# Transfer length as a diffusion length over the escape time

## Statement

A degenerate two-dimensional electron layer is covered by a metal over a length $L$ along the current and a width $W$ across it. Let $D_2$ be the density of states of the layer at the Fermi level, per unit area and energy, with spin and valley included. Let $D$ be the diffusivity in the covered layer, $1/\tau$ the rate at which an electron escapes into the metal, and $e>0$ the elementary charge. Under the premises P1 to P7 below, the specific contact resistivity and the sheet resistance under the metal are

$$\rho_c=\frac{\tau}{e^2D_2},\qquad R_{\rm sh}=\frac{1}{e^2D_2D}. \tag{1}$$

The transfer length, over which the current passes between layer and metal, is

$$L_T=\sqrt{\frac{\rho_c}{R_{\rm sh}}}=\sqrt{D\tau}. \tag{2}$$

At given $D$ and $\tau$ it is independent of the density of states. The contact resistance $R_c$ retains the density of states:

$$R_cW=\frac{1}{e^2D_2}\sqrt{\frac{\tau}{D}}\;\coth\frac{L}{L_T}. \tag{3}$$

In a long contact, $L_T$ is the mean distance from the contact edge at which a diffusing electron escapes. If the diffusive limit P7 is given up, the kinetic equation of the covered layer has an exponential solution with the decay length

$$\lambda=\frac{\sqrt{D\tau}}{\sqrt{1+\tau_s/2\tau}}, \tag{4}$$

where $\tau_s$ is the scattering time within the layer, $v$ is the Fermi speed and $D=v^2\tau_s/2$. This length tends to $L_T$ as $\tau_s/\tau\to0$.

## Premises and conventions

The layer lies in the $xy$ plane. The metal covers $0<x<L$, and the layer ends at $x=L$. A steady current $I$ enters from an uncovered channel at $x=0$, and nothing depends on $y$.

- **P1, band.** The electrons occupy one isotropic band of degeneracy $g$, whose kinetic energy $\varepsilon(k)$ increases with the wave number $k$. The total energy is $E=E_c(x)+\varepsilon(k)$, and in equilibrium the band edge $E_c$ is uniform under the metal. The occupation $f$ of the states obeys the semiclassical Boltzmann equation, with $k_Fv\tau_s\gg1$ and $k_Fv\tau\gg1$, where $k_F$ is the Fermi wave number.
- **P2, degeneracy.** The Fermi energy $E_F$, counted from the band edge, is large compared with $k_BT$. Sums over states are taken in the limit in which minus the energy derivative of the Fermi function is a delta function at the Fermi level.
- **P3, metal.** The metal is an equipotential reservoir. Its states are occupied according to the Fermi function $f_0(E)$ with electrochemical potential $\mu_M$.
- **P4, escape.** Transitions between layer and metal conserve energy and have the same rate in both directions. For a given state of the layer, their rates summed over the states of the metal give $1/\tau$, which is independent of position and of the direction of motion.
- **P5, scattering.** Scattering within the layer is elastic and isotropic, with a uniform rate $1/\tau_s$. The mean free path is $\ell=v\tau_s$.
- **P6, linear response.** All quantities are taken to first order in the applied bias.
- **P7, diffusive limit.** The times and lengths satisfy $\tau_s\ll\tau$ and $\ell\ll L$, and the lateral current is taken to leading order in these ratios.

The local voltage $V(x)$ is defined through the electrochemical potential of the layer, $\mu(x)=\mu_M-eV(x)$, so that the metal is at zero voltage. Currents are conventional currents. The sheet current $J(x)$ is the current per unit width along $+x$, with $J(0)=J_0=I/W$. The interface current $j(x)$ is the current per unit area from the layer into the metal. The three resistances are defined by

$$j=\frac{V}{\rho_c},\qquad J=-\frac{1}{R_{\rm sh}}\frac{dV}{dx},\qquad R_c=\frac{V(0)}{I}. \tag{5}$$

Thus $R_c$ is the resistance between the metal and the layer just inside the contact edge. Angle brackets denote the average over the angle $\theta$ between the velocity and the $x$ axis.

## Proof

### 1. Counting the states

The number of states per unit area with wave number below $k$ is $gk^2/4\pi$. Differentiating with respect to $\varepsilon$, with the speed given by $\hbar^{-1}d\varepsilon/dk$, gives the density of states. At the Fermi level,

$$D_2=\frac{gk_F}{2\pi\hbar v}. \tag{6}$$

A sum over states per unit area is an integral over energy, weighted with the density of states, of an angular average. By P2, a quantity $A$ weighted with $-f_0'=-df_0/dE$ therefore sums to

$$g\int\frac{d^2k}{(2\pi)^2}\,(-f_0')\,A=D_2\,\langle A\rangle, \tag{7}$$

with $A$ on the right evaluated at the Fermi level.

### 2. Exchange with the metal

An electron leaves a state of the layer if that state is full and the metal state of the same energy is empty. It enters in the opposite case. By P3 and P4, the net rate of loss from the state is

$$\frac{f(1-f_0)}{\tau}-\frac{f_0(1-f)}{\tau}=\frac{f-f_0}{\tau}. \tag{8}$$

The products $ff_0$ cancel. The exchange with the metal thus contributes the single-electron rate $1/\tau$ to the relaxation of $f-f_0$, although the gas is degenerate. The same cancellation for elastic, isotropic scattering within the layer gives the loss rate $(f-\langle f\rangle)/\tau_s$.

### 3. The linearised kinetic equation

The force on an electron is $-dE_c/dx$. The steady Boltzmann equation is

$$v_x\frac{\partial f}{\partial x}-\frac{1}{\hbar}\frac{dE_c}{dx}\frac{\partial f}{\partial k_x}=-\frac{f-\langle f\rangle}{\tau_s}-\frac{f-f_0}{\tau}. \tag{9}$$

Write the occupation as

$$f=f_0(E)+e\,u(x,\theta)\,f_0'(E), \tag{10}$$

where $u$ has the dimension of a voltage and is of first order in the bias. Since all transitions are elastic, each energy can be treated separately, and by (7) the value of $u$ at the Fermi level determines the currents. To first order, (10) equals $f_0(E+eu)$, a Fermi function with electrochemical potential $\mu_M-eu$. The layer therefore holds as many electrons as an equilibrium gas at $\mu_M-e\langle u\rangle$, which identifies

$$V(x)=\langle u\rangle .$$

Acting on $f_0(E)$, the two terms on the left of (9) give $v_xf_0'\,dE_c/dx$ and its negative, so they cancel. Acting on the second term of (10), every contribution that contains $dE_c/dx$ is of second order, because $E_c$ is uniform in equilibrium. These contributions are dropped by P6. Dividing what remains by $ef_0'$ gives

$$v\cos\theta\,\frac{\partial u}{\partial x}=-\frac{u-V}{\tau_s}-\frac{u}{\tau}. \tag{11}$$

The shift of the band edge has dropped out of (11). The steady currents can therefore be found without solving for the electrostatic potential.

### 4. The contact resistivity

The net number of electrons passing into the metal per unit area and time is the sum of (8) over states. With (10) and (7) this is $-eD_2V/\tau$. Each electron carries the charge $-e$, so

$$j=\frac{e^2D_2}{\tau}\,V. \tag{12}$$

For $V>0$ the layer is less full than the metal, electrons enter it from the metal, and the conventional current flows from layer to metal, as the sign of (12) states. Comparison with (5) gives $\rho_c=\tau/(e^2D_2)$, the first half of (1). This step has not used P7.

### 5. The sheet resistance

Define the angular moments $u_n=\langle u\cos n\theta\rangle$, so that $u_0=V$. The sheet current is the sum of $-ev\cos\theta\,f$ over states. The isotropic part $f_0$ contributes nothing, and (7) gives

$$J=e^2D_2\,v\,u_1. \tag{13}$$

Averaging (11) over angle removes the scattering term and leaves $v\,du_1/dx=-V/\tau$. Multiplied by $e^2D_2$, this is the conservation of charge,

$$\frac{dJ}{dx}=-j. \tag{14}$$

Next multiply (11) by $\cos n\theta$ with $n\ge1$ and average. The identity $2\cos\theta\cos n\theta=\cos(n-1)\theta+\cos(n+1)\theta$ gives

$$\frac v2\,\frac{d}{dx}\left(u_{n-1}+u_{n+1}\right)=-\Gamma u_n,\qquad \Gamma=\frac1{\tau_s}+\frac1\tau. \tag{15}$$

Let $\Lambda$ be the length over which $V$ varies. Since $v/\Gamma<\ell$, solving (15) by iteration in powers of $\ell/\Lambda$ makes $u_n$ of order $(\ell/\Lambda)^nV$. In the equation for $n=1$, the term $u_2$ is then of relative order $(\ell/\Lambda)^2$ beside $u_0$, and $1/\tau$ is of relative order $\tau_s/\tau$ beside $1/\tau_s$. To leading order,

$$u_1=-\frac{v\tau_s}{2}\,\frac{dV}{dx}.$$

Inserting this in (13) gives

$$J=-e^2D_2D\,\frac{dV}{dx},\qquad D=\frac{v^2\tau_s}{2}. \tag{16}$$

The coefficient $D$ is the diffusivity: at a fixed band edge the excess electron density is $\delta n=-eD_2V$, and (16) states that the particle flux $-J/e$ equals $-D\,d(\delta n)/dx$, which is Fick's law. Comparison of (16) with (5) gives $R_{\rm sh}=1/(e^2D_2D)$. This is the Einstein relation of a degenerate gas and the second half of (1).

### 6. The transfer length

Substituting (12) and (16) in (14) gives

$$e^2D_2D\,\frac{d^2V}{dx^2}=\frac{e^2D_2}{\tau}\,V .$$

The factor $e^2D_2$ stands on both sides because the same states at the Fermi level carry the lateral current and the current into the metal. Dividing by it leaves

$$\frac{d^2V}{dx^2}=\frac{V}{L_T^2},\qquad L_T^2=\frac{\rho_c}{R_{\rm sh}}=D\tau, \tag{17}$$

which proves (2). The solutions vary on the scale $\Lambda=L_T$, and

$$\frac{\ell}{L_T}=\sqrt{\frac{2\tau_s}{\tau}} .$$

For a solution that varies on this scale, both terms dropped in step 5 are of relative order $\tau_s/\tau$, which is small by P7.

### 7. The contact resistance

The boundary conditions are $J(0)=J_0$ at the edge and $J(L)=0$ at the end of the layer. The second requires $dV/dx=0$ at $x=L$ and selects the solution of (17) proportional to $\cosh[(L-x)/L_T]$. The first fixes its amplitude:

$$V(x)=J_0R_{\rm sh}L_T\,\frac{\cosh[(L-x)/L_T]}{\sinh(L/L_T)},\qquad J(x)=J_0\,\frac{\sinh[(L-x)/L_T]}{\sinh(L/L_T)}. \tag{18}$$

Setting $x=0$ and dividing by $J_0$ gives

$$R_cW=R_{\rm sh}L_T\coth\frac{L}{L_T}.$$

By (1) and (2), $R_{\rm sh}L_T=\sqrt{\tau/D}\,/(e^2D_2)$, which proves (3).

For $L\ll L_T$ the hyperbolic cotangent tends to $L_T/L$, and $R_c$ tends to $\rho_c/(LW)$, the resistance of the whole interface at uniform voltage. For $L\gg L_T$ it tends to 1, and the resistance falls to a limit $R_\infty$ that is independent of $L$. With (6), (16) and $h=2\pi\hbar$,

$$R_\infty W=\frac{1}{e^2D_2}\sqrt{\frac\tau D}=\frac{h}{e^2gk_F}\sqrt{\frac{2\tau}{\tau_s}}. \tag{19}$$

### 8. The transfer length as a distance of diffusion

For $L\to\infty$, equations (14) and (18) give the distribution of the interface current,

$$\frac{j(x)}{J_0}=\frac{1}{L_T}\exp\left(-\frac{x}{L_T}\right). \tag{20}$$

Compare this with a single electron released at $x=0$ at time $t=0$, which diffuses with diffusivity $D$ and is removed at the rate $1/\tau$. The edge is taken as reflecting, so that each released electron ends in the metal. Its probability density obeys $\partial_tP=D\,\partial_x^2P-P/\tau$ on $x>0$, with the solution

$$P(x,t)=\frac{1}{\sqrt{\pi Dt}}\exp\left(-\frac{x^2}{4Dt}-\frac t\tau\right).$$

The probability density of the place of escape is the time integral of $P/\tau$. For positive $a$ and $b$,

$$\int_0^\infty t^{-1/2}\exp\left(-\frac at-bt\right)dt=\sqrt{\frac\pi b}\,\exp\left(-2\sqrt{ab}\right).$$

With $a=x^2/4D$ and $b=1/\tau$ this gives

$$p(x)=\int_0^\infty\frac{P(x,t)}{\tau}\,dt=\frac{1}{\sqrt{D\tau}}\exp\left(-\frac{x}{\sqrt{D\tau}}\right). \tag{21}$$

Equations (20) and (21) coincide. The current profile of a long contact is the distribution of the places at which single diffusing electrons escape. Its first two moments are

$$\int_0^\infty x\,p\,dx=L_T,\qquad \int_0^\infty x^2p\,dx=2D\tau .$$

The number of available states does not enter the motion of one such electron, which accounts for the absence of $D_2$ from (2).

### 9. The decay length without the diffusive limit

Keep P1 to P6 and seek a solution of (11) of the form $u=U(\theta)\exp(-x/\lambda)$ with $\lambda>v/\Gamma$. Substitution gives

$$U(\theta)=\frac{\langle U\rangle}{\tau_s\left[\Gamma-(v/\lambda)\cos\theta\right]}.$$

For $A>|B|$, the angular average of $1/(A-B\cos\theta)$ is $1/\sqrt{A^2-B^2}$. Averaging both sides and cancelling $\langle U\rangle$ therefore requires

$$\Gamma^2-\frac{v^2}{\lambda^2}=\frac{1}{\tau_s^2}.$$

The right side is positive, so the root satisfies the condition $\lambda>v/\Gamma$. Expanding $\Gamma^2$ gives

$$\frac{v^2}{\lambda^2}=\frac{2}{\tau_s\tau}+\frac1{\tau^2}=\frac{2}{\tau_s\tau}\left(1+\frac{\tau_s}{2\tau}\right), \tag{22}$$

and with $D=v^2\tau_s/2$ this is (4). The function $(1+z)^{-1/2}$ is convex, so for $z>0$ it lies between its tangent $1-z/2$ and 1. With $z=\tau_s/2\tau$,

$$0<1-\frac{\lambda}{L_T}<\frac{\tau_s}{4\tau}. \tag{23}$$

This bounds the difference between the kinetic decay length and the diffusion length. In the opposite limit $\tau_s\to\infty$, equation (22) gives $\lambda=v\tau$, the distance flown in one escape time.

## Consequences

**Time constants.** The quantity $C_q=e^2D_2$ is a capacitance per unit area, the quantum capacitance of the layer. In terms of it, (1) reads $\tau=\rho_cC_q$ and $D=1/(R_{\rm sh}C_q)$. A pair of values $\rho_c$ and $R_{\rm sh}$ thus fixes the product $D\tau$, while the separate factors require $D_2$ as well.

**Scaling.** At fixed $D$ and $D_2$, dividing $\tau$ by 4 divides $\rho_c$ by 4 and halves both $L_T$ and $R_\infty$. At fixed $\tau$ and $D_2$, multiplying $D$ by 4 doubles $L_T$ and halves $R_\infty$. At fixed $D$ and $\tau$, doubling $D_2$ halves $\rho_c$, $R_{\rm sh}$ and $R_c$ and leaves $L_T$ unchanged.

**What is held fixed.** The independence of $D_2$ in (2) refers to given $D$ and $\tau$. For a parabolic band, $\varepsilon=\hbar^2k^2/2m^*$, with electron density $n_s$, equations (6) and (16) give

$$D_2=\frac{gm^*}{2\pi\hbar^2},\qquad E_F=\frac{n_s}{D_2},\qquad D=\frac{E_F\tau_s}{m^*}=\frac{n_s\tau_s}{m^*D_2}. \tag{24}$$

If $n_s$, $\tau_s/m^*$ and $\tau$ are held fixed instead, $L_T$ varies as $D_2^{-1/2}$ through the diffusivity. If the density is raised in a given band at fixed $\tau_s$ and $\tau$, then $\rho_c$ stays constant, $L_T$ grows as $n_s^{1/2}$ and $R_\infty$ falls as $n_s^{-1/2}$.

## Numerical illustration: a model of MoS₂ under Bi

The MoS₂ layer is modelled by a parabolic band with an assumed degeneracy $g$ = 4 (two spins and two valleys), an assumed mass $m^*$ = 0.5 $m_e$ and an assumed density $n_s$ = 2 × 10¹³ cm⁻². Its scattering time is assumed to be $\tau_s$ = 50 fs. The Bi cover is modelled as the reservoir of P3, with an assumed escape time $\tau$ = 2 ps. The contact length is $L$ = 80 nm and the temperature is 20 K. All results below belong to this model and are not measured properties of either material.

From $k_F=\sqrt{4\pi n_s/g}$ = 0.793 nm⁻¹ follow the Fermi speed $v=\hbar k_F/m^*$ = 184 km/s and the mean free path $\ell$ = 9.18 nm. Equation (24) gives $E_F$ = 47.9 meV. The ratios that the premises take to be large are $k_F\ell$ = 7.27, $E_F/k_BT$ = 27.8, $\tau/\tau_s$ = 40 and $L/\ell$ = 8.72.

The table lists the results of (1) to (3) and (19). Its last column repeats the calculation with $g$ halved at the same $E_F$, $m^*$, $\tau_s$ and $\tau$, which halves $D_2$ and $n_s$ and keeps $D$.

| Quantity | Model layer | Same layer, $g$ halved |
|---|---|---|
| $D_2$ (eV⁻¹ cm⁻²) | 4.18 × 10¹⁴ | 2.09 × 10¹⁴ |
| $D$ (cm²/s) | 8.42 | 8.42 |
| $\rho_c$ (Ω cm²) | 2.99 × 10⁻⁸ | 5.98 × 10⁻⁸ |
| $R_{\rm sh}$ (Ω per square) | 1770 | 3550 |
| $L_T$ (nm) | 41.0 | 41.0 |
| $R_\infty W$ (Ω µm) | 72.8 | 146 |
| $R_cW$ (Ω µm) | 75.8 | 152 |

The contact is 1.95 transfer lengths long, and its resistance exceeds the long-contact limit by 4.1 %. By (18), a share of 68 % of the current passes into the metal within one transfer length of the edge. The kinetic decay length (4) is $\lambda$ = 40.8 nm, which lies 0.619 % below $L_T$, within the bound of 0.625 % set by (23). Halving the density of states doubles each resistance in the table, while the transfer length remains $\sqrt{D\tau}$ = 41.0 nm.

The two layers give curves of $R_cW$ against $L$ that have the same shape and lie a factor of 2 apart, as the figure shows for (3) at fixed $D$ = 8.42 cm²/s and $\tau$ = 2 ps. For both, the short-contact form $\rho_c/L$ crosses the long-contact limit $R_\infty W$ at the same length, $L=L_T$. At the shortest lengths drawn, the condition $\ell\ll L$ of P7 is only marginally met.

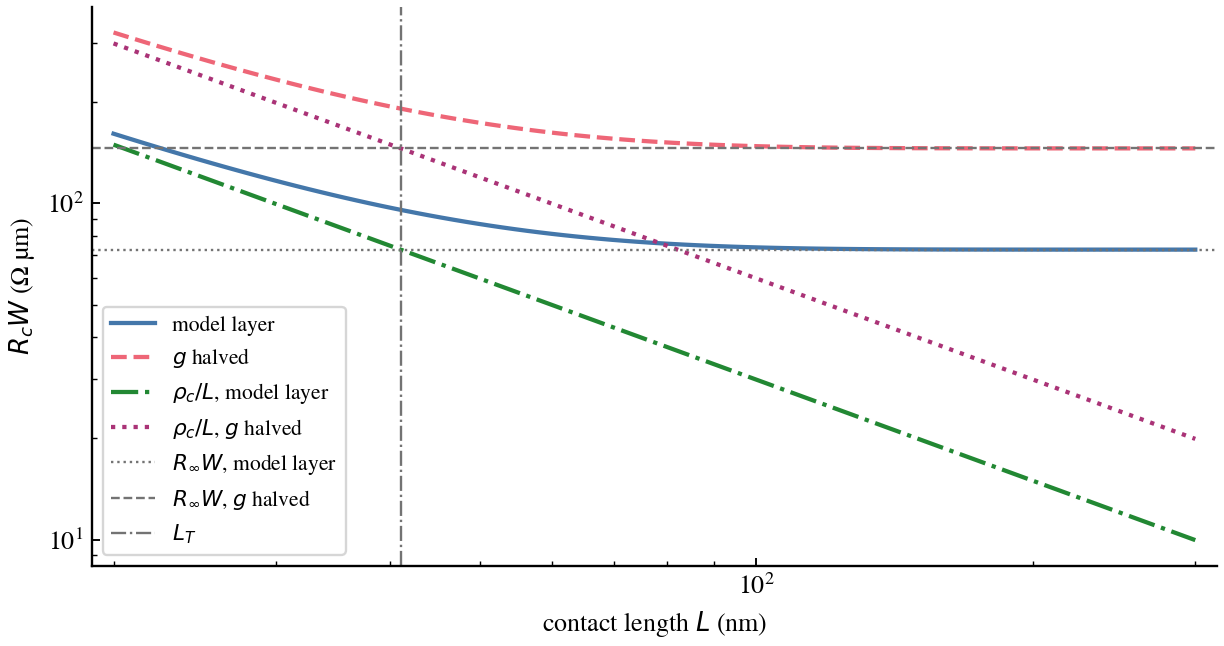

